Curvature of a coherent SiGe/Si bilayer without the thin-film assumption

Question

I have 100 nm of Si0.7Ge0.3 grown coherently on a Si(001) wafer that is 725 µm thick and 200 mm across. Stoney's formula gives the curvature when the film is much thinner than the substrate. What replaces it for an arbitrary thickness ratio? I would like to see two independent derivations, with the assumptions of each, and to know how much the answer differs from Stoney's for my wafer.

Answer

For a film of thickness f and biaxial modulus Mf on a substrate of thickness s and biaxial modulus Ms, with mismatch e, the curvature is

κ = 6 Mf Ms f s (f + s) e / Δ,   (1)

Δ = Mf² f⁴ + Ms² s⁴ + 2 Mf Ms f s (2f² + 3 f s + 2s²).

The first derivation below balances forces and moments, and the second minimises the elastic energy.

Conventions

The axes x, y, z lie along the cube axes, with z pointing from the substrate into the film. The substrate fills −s < z < 0 and the film 0 < z < f. The mismatch e is the relaxed lattice constant of the film divided by that of the substrate, minus 1, so e > 0 for a film with the larger lattice.

The displacement (ux, uy, uz) and the total strain ε are measured from a flat state in which both layers have the relaxed lattice constant of the substrate. Coherence then means that the displacement is continuous at z = 0. The elastic strain η, which determines the stress σ, equals ε in the substrate. In the film, to first order in e, each normal component of η is that of ε minus e, and the shear components of η and ε are equal.

Each layer is a cubic crystal with its own constants C₁₁, C₁₂ and C₄₄. These obey the stability conditions C₁₁ − C₁₂ > 0, C₁₁ + 2C₁₂ > 0 and C₄₄ > 0. The curvature is positive when the film side is convex, so that a spherically bent interface has uz = −κ(x² + y²)/2.

Route 1: forces, moments and lattice matching

Suppose that away from the rim the stress depends on z alone and is equibiaxial in the plane: σxx = σyy = σ(z) and σxy = 0. The equilibrium equations reduce to the statement that σxz, σyz and σzz do not vary with z. They are continuous at the interface and zero on the free faces, so they vanish throughout.

By Hooke's law the shear strains then vanish, and ηxx = ηyy = η. The condition σzz = C₁₁ηzz + 2C₁₂η = 0 gives ηzz = −2C₁₂η/C₁₁. Inserting this in σ = (C₁₁ + C₁₂)η + C₁₂ηzz gives

σ = Mη,   M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (2)

This defines the biaxial modulus of a (001) layer.

The strains must derive from a displacement, so they satisfy the compatibility condition

∂²εxx/∂z² + ∂²εzz/∂x² = 2 ∂²εxz/∂x∂z.

Since they depend on z alone, d²εxx/dz² = 0, and the in-plane strain is linear in z within each layer. From εxz = 0 we have ∂ux/∂z = −∂uz/∂x, and differentiating with respect to x gives dεxx/dz = −∂²uz/∂x². The two layers share uz along the interface, so the strain has the same slope in both, and that slope is the curvature κ. The same argument holds along y.

Consider a layer of thickness t, with ζ the height above its own midplane. If it carries a force N per unit width, its stress is

σ = N/t + Mκζ.

Its moment per unit width about that midplane is the integral of σζ from −t/2 to t/2, which is Mt³κ/12.

The rim is free, so we require the net force and the net moment on a vertical cut to vanish. The first condition lets us write N = P for the substrate and N = −P for the film. The midplanes are (f + s)/2 apart, so the moment about the midplane of the substrate vanishes when

(Mf f³ + Ms s³)κ/12 − P(f + s)/2 = 0,

that is,

P = (Mf f³ + Ms s³)κ / [6(f + s)].   (3)

Coherence supplies the remaining equation. The total in-plane strain at the bottom of the film is e − P/(Mf f) − κf/2. At the top of the substrate it is P/(Ms s) + κs/2. Equating the two gives

e = P[1/(Mf f) + 1/(Ms s)] + κ(f + s)/2.   (4)

Substitute (3) in (4) and multiply by 6 Mf Ms f s (f + s):

6 Mf Ms f s (f + s) e = κ[(Mf f³ + Ms s³)(Mf f + Ms s) + 3 Mf Ms f s (f + s)²].

The first product in the bracket is Mf² f⁴ + Ms² s⁴ + Mf Ms f s (f² + s²). Adding the second term makes the coefficient of Mf Ms f s equal to 4f² + 6 f s + 4s². The bracket is therefore Δ, and (1) follows.

Route 2: minimum of the elastic energy

With no external loads, equilibrium minimises the elastic energy. We minimise over displacements that keep normals to the plate straight and normal, while allowing unequal stretches, unequal curvatures, in-plane shear and twist:

ux = (α₁ + κ₁z)x + (α₃ + κ₃z)y,
uy = (α₂ + κ₂z)y + (α₃ + κ₃z)x,
uz = −(κ₁x² + κ₂y²)/2 − κ₃xy + W(z).

The six constants and the continuous function W are free. One continuous field covers both layers, so coherence is built in. Its strains are

εxx = α₁ + κ₁z,   εyy = α₂ + κ₂z,   εxy = α₃ + κ₃z,
εzz = dW/dz,   εxz = εyz = 0.

For such strains the energy density of a cubic crystal is

w = ½C₁₁(ηxx² + ηyy² + ηzz²) + C₁₂(ηxx ηyy + ηyy ηzz + ηzz ηxx) + 2C₄₄ηxy².

Put p = (ηxx + ηyy)/2 and q = (ηxx − ηyy)/2, and complete the square in ηzz:

w = Mp² + (C₁₁ − C₁₂)q² + ½C₁₁(ηzz + 2C₁₂p/C₁₁)² + 2C₄₄ηxy².   (5)

The coefficient of p² comes out as M = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁, which equals the modulus in (2). The stability conditions make all four coefficients in (5) positive.

The last three terms can be brought to zero without changing p. The mismatch cancels in q, so the second term vanishes for α₁ = α₂ and κ₁ = κ₂. The third vanishes for a suitable W, and the fourth for α₃ = κ₃ = 0. The minimum is therefore a spherical bend without twist.

Write ε₀ for the common value of α₁ and α₂, and κ for that of κ₁ and κ₂. Then p = ε₀ + κz in the substrate and p = ε₀ + κz − e in the film. Integrating Mp² from −s to f gives the energy per unit area,

U = Aε₀² + 2Bε₀κ + Dκ² − 2 Mf f e ε₀ − Mf f² e κ + Mf f e²,

where

A = Mf f + Ms s,
B = (Mf f² − Ms s²)/2,
D = (Mf f³ + Ms s³)/3.

Setting ∂U/∂ε₀ and ∂U/∂κ to zero gives

Aε₀ + Bκ = Mf f e,
Bε₀ + Dκ = Mf f² e/2.   (6)

The determinant of this system follows from

12(AD − B²) = 4(Mf f + Ms s)(Mf f³ + Ms s³) − 3(Mf f² − Ms s²)² = Δ.

Both A and Δ are positive, so the stationary point is the unique minimum of U. Cramer's rule gives

κ = 12 Mf f e (Af/2 − B)/Δ.

Since Af/2 − B = Ms s (f + s)/2, this is again (1). The same system gives the in-plane strain at the interface:

ε₀ = Mf f e (Mf f³ + 3 Ms f s² + 4 Ms s³)/Δ.   (7)

What each route assumes

Both routes take two homogeneous, linearly elastic layers with |e| ≪ 1, a coherent interface without misfit dislocations, and no external load, including weight. Both take the plate to be much wider than it is thick, with strains that do not vary in its plane. Neither restricts f/s or Mf/Ms.

Both also use strains linear in the displacement, which drops the term ½(∂uz/∂x)² from εxx. On a plate of radius r this term reaches κ²r²/2 = κb, where b = κr²/2 is the bow. The bending strain changes by κ(f + s) across the thickness, and the ratio of the two is b/(f + s). Small deflection, |b| ≪ f + s, is thus a shared premise.

Route 1 assumes an equibiaxial stress and derives the absence of transverse shear and the linear strain profile. Its solution satisfies equilibrium at each interior point and the boundary conditions on both faces. At the rim it imposes zero net force and moment in place of zero traction at each height, and it relies on Saint-Venant's principle to describe the region away from the rim.

Route 2 assumes the linear profile and the absence of transverse shear through its trial displacement. It derives the equibiaxial state, using the stability conditions, and proves that this state is the minimum within the trial family. It imposes no force balance. That balance emerges, because ∂U/∂ε₀ = 2∫σ dz and ∂U/∂κ = 2∫σz dz with σ = Mp, so (6) expresses zero net force and zero net moment.

Stoney's limit

With ρ = f/s and m = Mf/Ms, equation (1) becomes

κ/κSt = (1 + ρ)/(1 + 4mρ + 6mρ² + 4mρ³ + m²ρ⁴),   (8)

κSt = 6 Mf f e/(Ms s²).

For ρ ≪ 1 and mρ ≪ 1 the ratio tends to 1, and κSt is Stoney's formula. To first order in ρ,

κ/κSt ≈ 1 − (4m − 1)ρ.   (9)

In the same limit, (1) and (7) place the plane of zero strain in the substrate at z = −ε₀/κ = −2s/3.

Numbers for your wafer

For silicon, the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give Ms = 180.2 GPa. I represent the alloy by a model film with an assumed mismatch e = 0.012 and an assumed modulus Mf = 170 GPa, so the following results are those of this model.

Here m = 0.943 and ρ = 1.38 × 10⁻⁴. Equation (1) gives κ = 0.0129 m⁻¹, a radius of curvature of 77.4 m, with the film side convex. The bow is 64.6 µm, and the small-deflection parameter b/(f + s) is 0.089.

The mean film stress is −P/f = −2.04 GPa, which is compressive. The substrate stress Ms(ε₀ + κz) runs from a tension of 1.13 MPa at the interface to a compression of 0.563 MPa at the back face.

The curvature lies below Stoney's value by 0.038 %, in agreement with (9). For the same moduli at larger thickness ratios, (8) gives κ/κSt = 0.973 at f/s = 0.01, 0.765 at f/s = 0.1, and 0.132 for layers of equal thickness.

How thick can the film be before Stoney's formula fails? The plot shows the shortfall 1 − κ/κSt against ρ at fixed m = 0.943: it follows the first-order line (4m − 1)ρ for thin films and reaches 1 % near ρ = 0.0036, about 26 times the ratio for your wafer. By ρ = 0.1 the full result (8) has begun to bend below that line, and for thicker films it levels off as κ becomes a small fraction of Stoney's value.

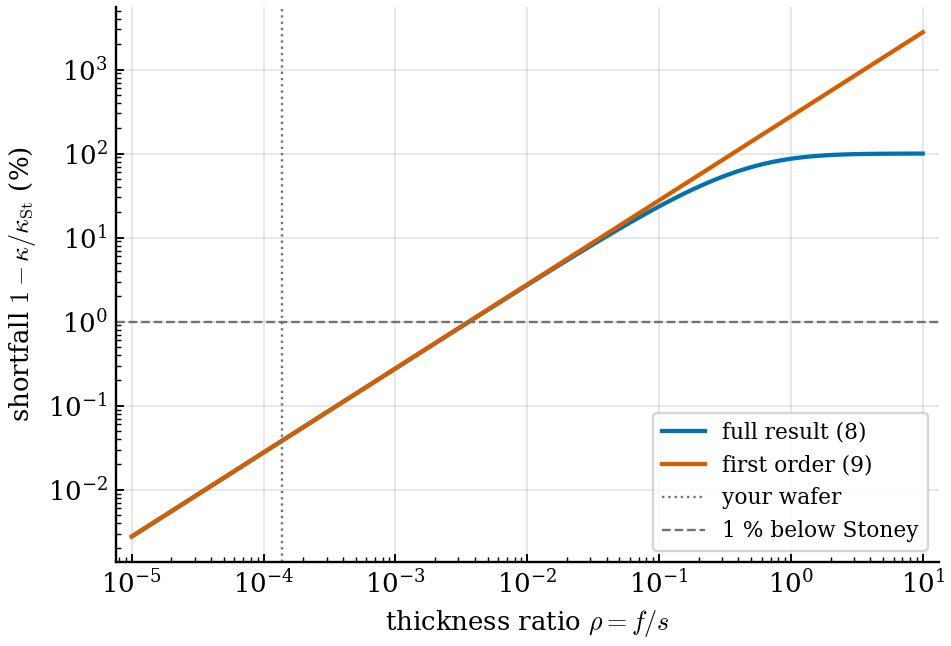

